# Source and drain resistance in a FinFET: limits and scaling of the terminal conductances

Series resistance divides the transconductance and the output conductance of a transistor by the same factor:

$$
g_{m,\mathrm{ext}}=\frac{g_m}{D},\qquad g_{ds,\mathrm{ext}}=\frac{g_{ds}}{D},\qquad D=1+g_mR_s+g_{ds}(R_s+R_d).
$$

Here $g_m$ and $g_{ds}$ belong to the intrinsic channel, and $R_s$ and $R_d$ lie between the channel ends and the source and drain terminals.

## Conventions and derivation

The device is a p-channel silicon FinFET with epitaxial SiGe source and drain. The current $I$ is positive from source to drain, and $V_{SG}$ and $V_{SD}$ are positive in normal operation. Primes mark voltages at the intrinsic channel.

The premises are:

- The gate carries no current, and signals are slow enough that charging currents can be set to zero.
- $R_s$ and $R_d$ are constant, and the temperature is fixed.
- There is no body effect: $I$ depends on $V'_{SG}$ and $V'_{SD}$ alone.
- $g_m=\partial I/\partial V'_{SG}$ and $g_{ds}=\partial I/\partial V'_{SD}$ are positive and are taken at the internal bias that the device has with its resistances in place.

The voltage drops along the current path give

$$
V'_{SG}=V_{SG}-IR_s,\qquad V'_{SD}=V_{SD}-I(R_s+R_d).
$$

For small changes, written in lower case,

$$
i=g_m(v_{sg}-iR_s)+g_{ds}\left[v_{sd}-i(R_s+R_d)\right].
$$

Collecting the terms in $i$ gives $D\,i=g_mv_{sg}+g_{ds}v_{sd}$. Setting $v_{sd}=0$ yields $g_{m,\mathrm{ext}}$, and setting $v_{sg}=0$ yields $g_{ds,\mathrm{ext}}$. Their ratio is the intrinsic gain $A=g_m/g_{ds}$, which the resistances therefore leave unchanged at a given internal bias.

## Dimensional analysis

The four quantities $g_m$, $g_{ds}$, $R_s$ and $R_d$ have dimensions that are powers of one dimension, conductance. They form three independent dimensionless groups, for which we take

$$
x=g_mR_s,\qquad A=\frac{g_m}{g_{ds}},\qquad r=\frac{R_d}{R_s}.
$$

Dimensional analysis thus gives $g_{m,\mathrm{ext}}/g_m=\Phi(x,A,r)$. The circuit equations fix the function:

$$
\Phi=\frac1D,\qquad D=1+x\left(1+\frac{1+r}{A}\right).
$$

The three groups enter through a single combination, which can be written as $D-1=g_mR_{\mathrm{eff}}$ with

$$
R_{\mathrm{eff}}=R_s+\frac{R_s+R_d}{A}.
$$

The drain resistance is divided by the gain, while the source resistance is multiplied by $1+1/A$. An added ohm at the source therefore raises $D$ by $1+A$ times as much as an added ohm at the drain.

## One crossover form for every parameter

Vary one parameter $p$ and hold the other three fixed. Since $D$ is linear in each parameter,

$$
D=a+bp=a(1+s),\qquad s=\frac{p}{p^*},\qquad p^*=\frac ab.
$$

At the crossover $p=p^*$, $D$ is twice its value at $p=0$. The coefficients follow from collecting terms:

| $p$ | $a$ | $b$ | Crossover $p^*$ |
|---|---|---|---|
| $R_s$ | $1+g_{ds}R_d$ | $g_m+g_{ds}$ | $(1+g_{ds}R_d)/(g_m+g_{ds})$ |
| $R_d$ | $1+(g_m+g_{ds})R_s$ | $g_{ds}$ | $[1+(g_m+g_{ds})R_s]/g_{ds}$ |
| $g_m$ | $1+g_{ds}(R_s+R_d)$ | $R_s$ | $[1+g_{ds}(R_s+R_d)]/R_s$ |
| $g_{ds}$ | $1+g_mR_s$ | $R_s+R_d$ | $(1+g_mR_s)/(R_s+R_d)$ |

Two algebraic identities supply the leading corrections together with their remainders:

$$
\frac1{1+s}=1-s+\frac{s^2}{1+s},\qquad
\frac1{1+s}=\frac1s\left(1-\frac1s\right)+\frac1{s^2(1+s)}.
$$

Dividing each remainder by $1/(1+s)$ gives its relative size. The small-$p$ form, cut after its first correction, is low by the fraction $s^2$. The large-$p$ form is low by $1/s^2$. For a tolerated fraction $\varepsilon$, the two forms serve for $s\le\sqrt\varepsilon$ and $s\ge1/\sqrt\varepsilon$. With $\varepsilon=$ 0.01, these bounds are 0.100 and 10; between them the full expression is needed.

## Small and large regimes

For small $p$, multiply each entry below by $1-s$ to include the leading correction.

| Small parameter | $g_{m,\mathrm{ext}}$ | $g_{ds,\mathrm{ext}}$ |
|---|---|---|
| $R_s$ | $g_m/(1+g_{ds}R_d)$ | $g_{ds}/(1+g_{ds}R_d)$ |
| $R_d$ | $g_m/[1+(g_m+g_{ds})R_s]$ | $g_{ds}/[1+(g_m+g_{ds})R_s]$ |
| $g_m$ | $g_m/[1+g_{ds}(R_s+R_d)]$ | $g_{ds}/[1+g_{ds}(R_s+R_d)]$ |
| $g_{ds}$ | $g_m/(1+g_mR_s)$ | $g_{ds}/(1+g_mR_s)$ |

For large $p$, the factor for the leading correction is $1-1/s$.

| Large parameter | $g_{m,\mathrm{ext}}$ | $g_{ds,\mathrm{ext}}$ |
|---|---|---|
| $R_s$ | $g_m/[(g_m+g_{ds})R_s]$ | $g_{ds}/[(g_m+g_{ds})R_s]$ |
| $R_d$ | $g_m/(g_{ds}R_d)$ | $1/R_d$ |
| $g_m$ | $1/R_s$ | $g_{ds}/(g_mR_s)$ |
| $g_{ds}$ | $g_m/[g_{ds}(R_s+R_d)]$ | $1/(R_s+R_d)$ |

Two limits have a direct circuit reading. For large $g_m$, a finite current needs a vanishing internal gate signal, so the applied gate signal drops across $R_s$ and $g_{m,\mathrm{ext}}$ tends to $1/R_s$. For large $g_{ds}$, the internal drain signal vanishes, so an applied drain signal drops across $R_s+R_d$.

## Numbers for one fin

The channel is described by a power law with a threshold lowered by the drain voltage:

$$
I=I_0\left(\frac{w}{w_0}\right)^n,\qquad w=V'_{SG}-V_T+\delta V'_{SD}>0.
$$

Here $V_T$ is the threshold magnitude at zero drain bias. Differentiation gives $g_m=nI/w$ and $g_{ds}=\delta g_m$, so $A=1/\delta$ in this model.

All device parameters here are assumed. Per fin, $I_0=$ 50 µA at $w_0=$ 0.4 V, with $n=$ 1.3, $\delta=$ 0.05 and $V_T=$ 0.3 V. The operating point is $w=w_0$ with an internal source-drain voltage of 0.6 V.

Each resistance is the sum of a SiGe and extension part and a metal contact part:

$$
R_s=R_{s0}+\frac{\rho_c}{A_c},\qquad R_d=R_{d0}+\frac{\rho_c}{A_c}.
$$

The current density is taken as uniform over each contact. The assumed values are $R_{s0}=$ 1000 Ω, $R_{d0}=$ 1500 Ω, $\rho_c=$ 3 × 10⁻⁹ Ω cm² and a contact of 30 nm by 20 nm on each side. They give $R_s=$ 1500 Ω and $R_d=$ 2000 Ω.

| Quantity for one fin | Intrinsic | At the terminals |
|---|---|---|
| Transconductance (µS) | 162 | 128 |
| Output conductance (µS) | 8.12 | 6.39 |
| Gain | 20 | 20 |

The common divisor is $D=$ 1.27. Its source term $g_mR_s$ is 0.244, and its output-conductance term $g_{ds}(R_s+R_d)$ is 0.0284.

The crossovers for this operating point are:

| Parameter | Crossover | $s$ | Shortfall $s^2$ of the small-parameter form (%) |
|---|---|---|---|
| $R_s$ | 5960 Ω | 0.252 | 6.34 |
| $R_d$ | 1.55 × 10⁵ Ω | 0.0129 | 0.0167 |
| $g_m$ | 686 µS | 0.237 | 5.62 |
| $g_{ds}$ | 355 µS | 0.0229 | 0.0523 |

All four parameters lie below their crossovers, and $R_s$ has the largest $s$. The source-to-drain sensitivity ratio $1+A$ is 21.

Exchanging the two resistances leaves their sum unchanged and adds $g_m(R_d-R_s)$ to $D$. At the same internal bias, $D$ becomes 1.35 and $g_{m,\mathrm{ext}}$ becomes 120 µS.

## Scaling the contact area

Inserting the contact resistances into $D$ gives

$$
D=D_0+\frac{\rho_c(g_m+2g_{ds})}{A_c},\qquad D_0=1+g_mR_{s0}+g_{ds}(R_{s0}+R_{d0}).
$$

The contact term equals $D_0$ at the crossover area

$$
A_c^*=\frac{\rho_c(g_m+2g_{ds})}{D_0}.
$$

The two regimes, with their leading corrections, are

$$
g_{m,\mathrm{ext}}\simeq\frac{g_m}{D_0}\left(1-\frac{A_c^*}{A_c}\right)\quad(A_c\gg A_c^*),
$$

$$
g_{m,\mathrm{ext}}\simeq\frac{g_m}{D_0}\frac{A_c}{A_c^*}\left(1-\frac{A_c}{A_c^*}\right)\quad(A_c\ll A_c^*).
$$

Large contacts leave a ceiling set by the SiGe and extension parts. Small contacts make the transconductance proportional to contact area.

For the model fin, $A_c^*=$ 45.3 nm², against an actual area of 600 nm². Halving both contact edges divides the area by four. With the internal bias and the other resistance parts held fixed, $D$ rises to 1.54 and $g_{m,\mathrm{ext}}$ falls to 105 µS.

The external transconductance $g_{m,\mathrm{ext}}$ of the model fin is plotted against the area $A_c$ of each contact, with the internal bias, $R_{s0}=$ 1000 Ω, $R_{d0}=$ 1500 Ω and $\rho_c=$ 3 × 10⁻⁹ Ω cm² held fixed. The leading limits, without their corrections, meet at $A_c^*$, where the full result is half the ceiling of 137 µS. The model fin lies on the large-contact side, where the curve levels off towards this ceiling.

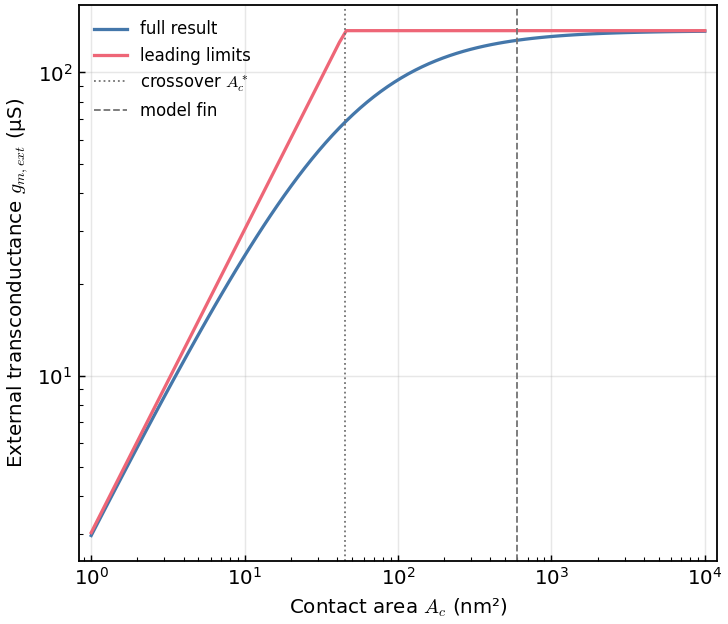

## Scaling the number of fins

Put $N$ identical fins in parallel, each with its own $R_s$ and $R_d$. The total conductances grow as $N$ and the combined resistances fall as $1/N$. Every product in $D$ is unchanged, so the external conductances grow as $N$.

A resistance $R_c$ shared by all fins on the source side breaks this scaling. The combined source resistance is $R_s/N+R_c$, and therefore

$$
D_N=D+N(g_m+g_{ds})R_c,\qquad N^*=\frac{D}{(g_m+g_{ds})R_c}.
$$

Here $D$ is the value for one fin without $R_c$. The total transconductance is

$$
G_{m,\mathrm{ext}}=\frac{Ng_m}{D(1+N/N^*)}.
$$

For $N\ll N^*$ it is $(Ng_m/D)(1-N/N^*)$ to first correction. For $N\gg N^*$ it approaches $g_m/[(g_m+g_{ds})R_c]$, with the correction factor $1-N^*/N$.

With an assumed $R_c=$ 100 Ω, the crossover is $N^*=$ 74.6. At $N=$ 20 and the same internal bias per fin, $G_{m,\mathrm{ext}}$ is 2010 µS, compared with 2550 µS for $R_c=0$.

## How much of a channel improvement reaches the terminals

Let a better channel multiply both $g_m$ and $g_{ds}$ by $k$ at fixed resistances. Then $D-1$ is also multiplied by $k$, and the external transconductance changes by the factor

$$
B(k)=\frac{kD}{1+k(D-1)}.
$$

Near $k=1$, differentiation gives $B\simeq1+(k-1)/D$: a fraction $1/D$ of a small relative improvement reaches the terminals. For large $k$, $B$ tends to $D/(D-1)$. The crossover is at $k^*=1/(D-1)$, where resistance feedback equals the leading 1 in the divisor.

In the model, $k=$ 1.1 gives $B=$ 1.08. The crossover is $k^*=$ 3.67, and the ceiling is 4.67.

## Fixed internal bias and fixed terminal bias

The factor $D$ compares external and intrinsic conductances at one internal bias. Removing the resistances at fixed terminal voltages also moves the channel to a stronger bias. In the power-law model, the control voltage then rises from $w$ to

$$
W=w+I\left[R_s+\delta(R_s+R_d)\right]=w+IR_{\mathrm{eff}}.
$$

Because $g_m\propto w^{n-1}$, the ratio of the resistance-free transconductance $g_{m0}$ to the original external one is

$$
\frac{g_{m0}}{g_{m,\mathrm{ext}}}=D\left(\frac Ww\right)^{n-1}.
$$

For $n>1$ this exceeds $D$. The model fin has terminal voltages $V_{SG}=$ 0.745 V and $V_{SD}=$ 0.775 V. Removing its resistances at these voltages multiplies the transconductance by 1.35, compared with $D=$ 1.27. The first factor measures the gain from removing the resistances at fixed supply and gate voltages; the second converts between intrinsic and terminal conductances at the existing operating point.